# Subthreshold swing of a fully depleted film with traps at both interfaces

A fully depleted semiconductor film lies between a front gate oxide and a buried oxide. Both of its surfaces carry interface traps. This page derives the gate-voltage change needed for one decade of drain current when the electrons flow at the front surface and the back surface is depleted. The result is

$$S_f=\ln(10)\,\frac{kT}{q}\left[1+\frac{C_{itf}}{C_{ox}}+\frac{C_{si}}{C_{ox}}\,\frac{C_{box}+C_{itb}}{C_{si}+C_{box}+C_{itb}}\right].$$

## Conventions

The coordinate $x$ runs from the front surface, $x=0$, to the back surface, $x=t_{si}$. The elementary charge $q$ is positive. The potential $\psi(x)$ is measured from a fixed reference, and its surface values are $\psi_f=\psi(0)$ and $\psi_b=\psi(t_{si})$. The electric field is $F=-d\psi/dx$, positive when it points from front to back. All charges and capacitances are per unit area.

| Symbol | Meaning |
|---|---|
| $C_{ox}=\varepsilon_{ox}/t_{ox}$ | front oxide capacitance |
| $C_{box}=\varepsilon_{box}/t_{box}$ | buried oxide capacitance |
| $C_{si}=\varepsilon_{si}/t_{si}$ | capacitance of the depleted film |
| $D_{itf},\,D_{itb}$ | trap densities per unit energy and area, front and back |
| $C_{itf},\,C_{itb}$ | trap capacitances $q^2D_{itf}$ and $q^2D_{itb}$ |
| $V_G,\,V_B$ | front-gate and back-gate voltages |

The swing is the local quantity

$$S=\frac{dV_G}{d\log_{10}I_D}=\ln(10)\,\frac{dV_G}{d\ln I_D},\tag{1}$$

taken at fixed $V_B$ and fixed drain voltage $V_D$.

## Premises

1. The channel is long and uniform, so the potential depends on $x$ alone and the end regions are left out.
2. The film is p-type with uniform acceptor density $N_A$ and is depleted throughout. Electrons and holes are left out of the space charge. The case $N_A=0$ is included.
3. Both gates are equipotentials. The oxides hold no charge that varies with $V_G$.
4. The drain current is taken to first order in $V_D$. Carrier densities and trap occupations are then evaluated in equilibrium, with a single Fermi level $E_F$.
5. The gate sweep is slow enough for the traps at both interfaces to keep their equilibrium occupation.
6. Each trap density is uniform between two energies $E_1$ and $E_2$, and $E_F$ lies many $kT$ inside this range.
7. Electrons obey Boltzmann statistics, and their mobility $\mu$ depends on neither $x$ nor $V_G$.
8. Conduction is at the front surface: the mean depth of the electrons, divided by $t_{si}$, tends to zero.

Premise 8 enters in the last step of the derivation, so the text also obtains the swing for a finite mean depth.

## Step 1: potential in the depleted film

The space charge is $-qN_A$, so Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_{si}}.$$

Two integrations with the given surface potentials yield

$$\psi(x)=\psi_f+(\psi_b-\psi_f)\frac{x}{t_{si}}-\frac{qN_A}{2\varepsilon_{si}}\,x\,(t_{si}-x).\tag{2}$$

The last term vanishes at both surfaces, and its second derivative is $qN_A/\varepsilon_{si}$, as required. Differentiation gives the fields just inside the film:

$$F_f=\frac{\psi_f-\psi_b}{t_{si}}+\frac{qN_At_{si}}{2\varepsilon_{si}},\qquad
F_b=\frac{\psi_f-\psi_b}{t_{si}}-\frac{qN_At_{si}}{2\varepsilon_{si}}.\tag{3}$$

The doping terms are constants. A small change of $V_G$ therefore changes both displacements by the same amount:

$$\varepsilon_{si}\,dF_f=\varepsilon_{si}\,dF_b=C_{si}\,(d\psi_f-d\psi_b).\tag{4}$$

The depleted film thus responds as a capacitor $C_{si}$ between its two surfaces, for any fixed $N_A$.

## Step 2: charge on the interface traps

Let $E$ be the energy of a trap at zero surface potential. At surface potential $\psi_s$ its energy is $E-q\psi_s$, because the electron energy falls when the potential rises. With the Fermi function $f(\epsilon)=1/(1+e^{\epsilon/kT})$, the number of trapped electrons per area is

$$N_t=D_{it}\int_{E_1}^{E_2}f(E-q\psi_s-E_F)\,dE.$$

Its derivative is an integral over the slope of $f$, which can be carried out directly:

$$\frac{dN_t}{d\psi_s}=qD_{it}\left[f(E_1-q\psi_s-E_F)-f(E_2-q\psi_s-E_F)\right].$$

In premise 6 the position of $E_F$ refers to the shifted trap range, from $E_1-q\psi_s$ to $E_2-q\psi_s$. The first Fermi function then tends to one and the second to zero, so $dN_t/d\psi_s=qD_{it}$.

An acceptor trap goes from neutral to $-q$ when it captures an electron. A donor trap goes from $+q$ to neutral. The charge changes by $-q$ in both cases, which gives

$$dQ_{it}=-q\,dN_t=-q^2D_{it}\,d\psi_s=-C_{it}\,d\psi_s.\tag{5}$$

The trap capacitance $C_{it}=q^2D_{it}$ is therefore the same for donor and acceptor traps. When $D_{it}$ is quoted per eV, the relation $1\ \text{eV}=q\times 1\ \text{V}$ turns one factor $q$ into volts: the number quoted per area and eV, multiplied by $q$ in coulombs, is the capacitance in farads per area.

If the traps at one interface kept a frozen occupation instead, $dQ_{it}$ would vanish there, and the corresponding $C_{it}$ would be absent from every equation below.

## Step 3: Gauss's law at the two surfaces

Let $\Phi_G$ and $\Phi_B$ be constants that place the gate potentials on the scale of $\psi$. They contain the work functions. The front gate is then at $V_G-\Phi_G$ and the back gate at $V_B-\Phi_B$.

The field in the front oxide, directed from gate to film, is $(V_G-\Phi_G-\psi_f)/t_{ox}$. Across the front interface the displacement rises by the interface charge $Q_f$:

$$\varepsilon_{si}F_f-C_{ox}(V_G-\Phi_G-\psi_f)=Q_f.\tag{6}$$

The field in the buried oxide, directed from film to back gate, is $(\psi_b-V_B+\Phi_B)/t_{box}$. At the back interface, with charge $Q_b$,

$$C_{box}(\psi_b-V_B+\Phi_B)-\varepsilon_{si}F_b=Q_b.\tag{7}$$

Each interface charge is the sum of a fixed part and the trap charge. Its change is therefore given by equation (5). Differentiating (6) and (7) at fixed $V_B$ and inserting (4) yields

$$C_{ox}(dV_G-d\psi_f)=C_{si}(d\psi_f-d\psi_b)+C_{itf}\,d\psi_f,\tag{8}$$

$$C_{si}(d\psi_f-d\psi_b)=(C_{box}+C_{itb})\,d\psi_b.\tag{9}$$

Equation (8) states that the charge added to the gate is balanced by the displacement entering the film and by the front traps. Equation (9) states that this displacement ends on the back traps and on the back gate.

## Step 4: response of the surface potentials

Equation (9) contains the two surface potentials and no gate voltage. Collecting the terms in $d\psi_b$ gives

$$r\equiv\frac{d\psi_b}{d\psi_f}=\frac{C_{si}}{C_{si}+C_{box}+C_{itb}}.\tag{10}$$

All capacitances are positive, so $0<r<1$: the back potential follows the front potential by less than the full amount. The change of the potential drop across the film is

$$\frac{d(\psi_f-\psi_b)}{d\psi_f}=1-r=\frac{C_{box}+C_{itb}}{C_{si}+C_{box}+C_{itb}}.\tag{11}$$

Dividing (8) by $C_{ox}\,d\psi_f$ and inserting (11) gives the body factor $m$:

$$m\equiv\frac{dV_G}{d\psi_f}=1+\frac{C_{itf}}{C_{ox}}+\frac{C_{si}}{C_{ox}}\,\frac{C_{box}+C_{itb}}{C_{si}+C_{box}+C_{itb}}.\tag{12}$$

A charge balance over the whole film confirms this. Adding (8) and (9) removes the displacement inside the film:

$$C_{ox}(dV_G-d\psi_f)=C_{itf}\,d\psi_f+(C_{box}+C_{itb})\,d\psi_b.$$

Division by $C_{ox}\,d\psi_f$ and use of (10) lead to $m=1+[C_{itf}+r(C_{box}+C_{itb})]/C_{ox}$, which is (12) again.

## Step 5: from surface potential to drain current

The electron density in equilibrium is

$$n(x)=n_0\,e^{q\psi(x)/kT},\qquad N=\int_0^{t_{si}}n(x)\,dx,\tag{13}$$

where $n_0$ is independent of $V_G$ and $N$ is the number of electrons per gate area.

The electron current density has magnitude $\mu n\,|dE_{Fn}/dy|$, where $E_{Fn}$ is the electron quasi-Fermi level and $y$ runs along the channel. The slope of $E_{Fn}$ vanishes in equilibrium and is itself of first order in $V_D$. For the current to first order in $V_D$, the density can therefore be taken at its equilibrium value, which does not depend on $y$. Current continuity then makes the slope of $E_{Fn}$ constant and equal in magnitude to $qV_D/L$. For a channel of width $W$ and length $L$,

$$I_D=\frac{W}{L}\,\mu\,qN\,V_D.\tag{14}$$

The factors in front of $N$ do not depend on $V_G$, so $d\ln I_D=d\ln N$.

The change of $N$ follows from the change of the potential at every depth. In (2) the doping term is constant, and with (10)

$$\frac{d\psi(x)}{d\psi_f}=1-\frac{x}{t_{si}}+r\,\frac{x}{t_{si}}=1-(1-r)\frac{x}{t_{si}}.$$

Differentiating (13) and dividing by $N$ gives

$$\frac{d\ln N}{d\psi_f}=\frac{q}{kT}\left[1-(1-r)\frac{\bar x}{t_{si}}\right],\qquad
\bar x=\frac1N\int_0^{t_{si}}x\,n(x)\,dx.\tag{15}$$

Here $\bar x$ is the mean depth of the electrons. The definition (1), written as $S=\ln(10)\,(dV_G/d\psi_f)/(d\ln N/d\psi_f)$, becomes

$$S=\ln(10)\,\frac{kT}{q}\;\frac{m}{1-(1-r)\,\bar x/t_{si}}.\tag{16}$$

This equation rests on premises 1 to 7. Premise 8 sets $\bar x/t_{si}\to0$, the denominator tends to one, and

$$\boxed{S_f=\ln(10)\,\frac{kT}{q}\left[1+\frac{C_{itf}}{C_{ox}}+\frac{C_{si}}{C_{ox}}\,\frac{C_{box}+C_{itb}}{C_{si}+C_{box}+C_{itb}}\right]}\tag{17}$$

This is the stated result. Since $0\le\bar x\le t_{si}$, equation (16) also confines the swing at any mean depth to $S_f\le S\le S_f/r$.

## Step 6: when the electrons are at the front

An undoped film shows how the potential drop draws the electrons to the front surface. For $N_A=0$ the potential (2) is linear. With $s=x/t_{si}$ and

$$u=\frac{q(\psi_f-\psi_b)}{kT}>0,$$

the density is proportional to $e^{-us}$. The mean depth is a ratio of two elementary integrals:

$$\frac{\bar x}{t_{si}}=\frac{\int_0^1 s\,e^{-us}\,ds}{\int_0^1 e^{-us}\,ds}
=\frac{\left[1-(1+u)e^{-u}\right]/u^2}{(1-e^{-u})/u}
=\frac1u-\frac{1}{e^u-1}.\tag{18}$$

Both terms vanish for $u\to\infty$. In the undoped film, premise 8 is therefore the limit in which the potential drop from front to back is large compared with $kT/q$. For a finite drop, (18) supplies the mean depth needed in (16).

## Consequences

**The back side acts as a series connection.** The last term of (12) contains $C_{si}$ in series with the sum $C_{box}+C_{itb}$. For $C_{itb}\to\infty$ the back potential is pinned, $r\to0$, and the body factor tends to $1+(C_{itf}+C_{si})/C_{ox}$. For $C_{box}+C_{itb}\to0$ the back potential follows the front one fully, and the body factor tends to $1+C_{itf}/C_{ox}$.

**A back trap counts less than a front trap.** Differentiating (12) gives

$$\frac{\partial m}{\partial C_{itf}}=\frac1{C_{ox}},\qquad
\frac{\partial m}{\partial C_{itb}}=\frac{r^2}{C_{ox}}.\tag{19}$$

A small addition of back traps raises the front-conduction swing by $r^2$ times the amount caused by the same addition at the front.

**Removal of all back traps.** Let $r_0=C_{si}/(C_{si}+C_{box})$ be the value of $r$ without back traps. Subtracting the two series capacitances gives

$$\frac{C_{si}(C_{box}+C_{itb})}{C_{si}+C_{box}+C_{itb}}-\frac{C_{si}C_{box}}{C_{si}+C_{box}}
=r\,r_0\,C_{itb}.\tag{20}$$

The swing then falls by $\ln(10)(kT/q)\,r\,r_0\,C_{itb}/C_{ox}$. Removing all front traps lowers it by $\ln(10)(kT/q)\,C_{itf}/C_{ox}$.

**One swing does not separate the interfaces.** With the temperature and the three layer capacitances known, $S_f$ fixes the sum of $C_{itf}$ and the series capacitance in (12). An increase of $C_{itb}$ can be offset by a decrease of $C_{itf}$ as long as $C_{itf}$ stays positive. A second, independent condition is needed to find both trap densities. Equal densities at the two interfaces are one such condition.

## Numerical illustration

Take a film of thickness 20 nm at 200 K, with a trap density of 3 × 10¹¹ cm$^{-2}$ eV$^{-1}$ at each interface. The remaining data belong to a model transistor: an assumed front oxide thickness of 5 nm, an assumed buried oxide thickness of 100 nm, an assumed relative permittivity of 12 for the film and an assumed relative permittivity of 4 for both oxides. Premises 1 to 8 are applied.

The capacitances and the factors built from them are:

| Quantity | Value |
|---|---|
| $C_{ox}$ | 7.08 × 10⁻⁷ F/cm² |
| $C_{si}$ | 5.31 × 10⁻⁷ F/cm² |
| $C_{box}$ | 3.54 × 10⁻⁸ F/cm² |
| $C_{itf}=C_{itb}$ | 4.81 × 10⁻⁸ F/cm² |
| front-trap term $C_{itf}/C_{ox}$ | 0.0679 |
| back-side term in (12) | 0.102 |
| body factor $m$ | 1.170 |
| potential ratio $r$ | 0.864 |

The thermal voltage $kT/q$ is 17.2 mV, so the prefactor $\ln(10)\,kT/q$ is 39.7 mV per decade. Multiplication by $m$ gives

**$S_f$ = 46.4 mV per decade.**

Without traps at either interface, the same model gives 41.5 mV per decade. Starting from the film with both trap populations, removal of the front traps lowers the swing by 2.69 mV per decade, and removal of the back traps lowers it by 2.18 mV per decade.

Step 5 ends in equation (17), plotted here against the trap density for equal traps at both interfaces, for front traps only and for back traps only. The temperature is held at 200 K, the film thickness at 20 nm, the front and buried oxide thicknesses at 5 nm and 100 nm, and the relative permittivities at 12 for the film and 4 for the oxides. Front traps raise the swing in a straight line, whereas back traps raise it less, and their curve flattens as the density grows.

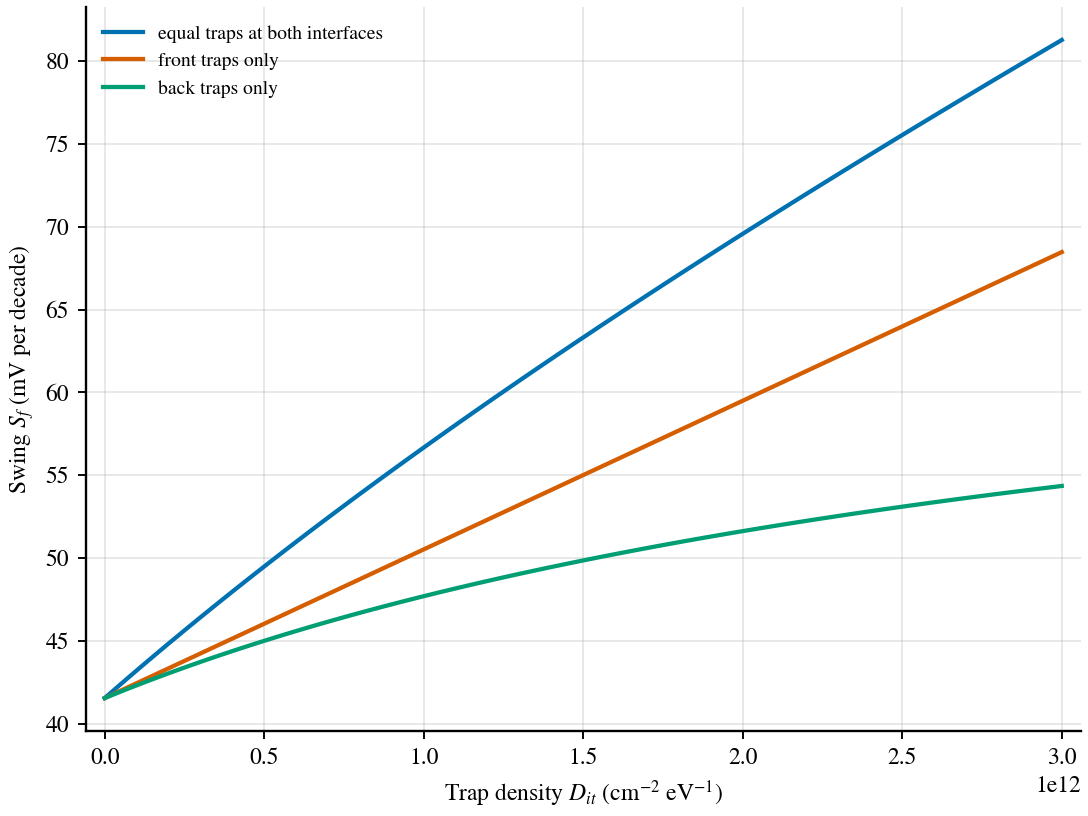

The effect of premise 8 follows from (16) and (18). For an undoped film with an assumed potential drop $\psi_f-\psi_b$ of 0.3 V, the mean electron depth is 1.15 nm. The swing at this depth is 46.8 mV per decade, which exceeds $S_f$ by 0.79 %.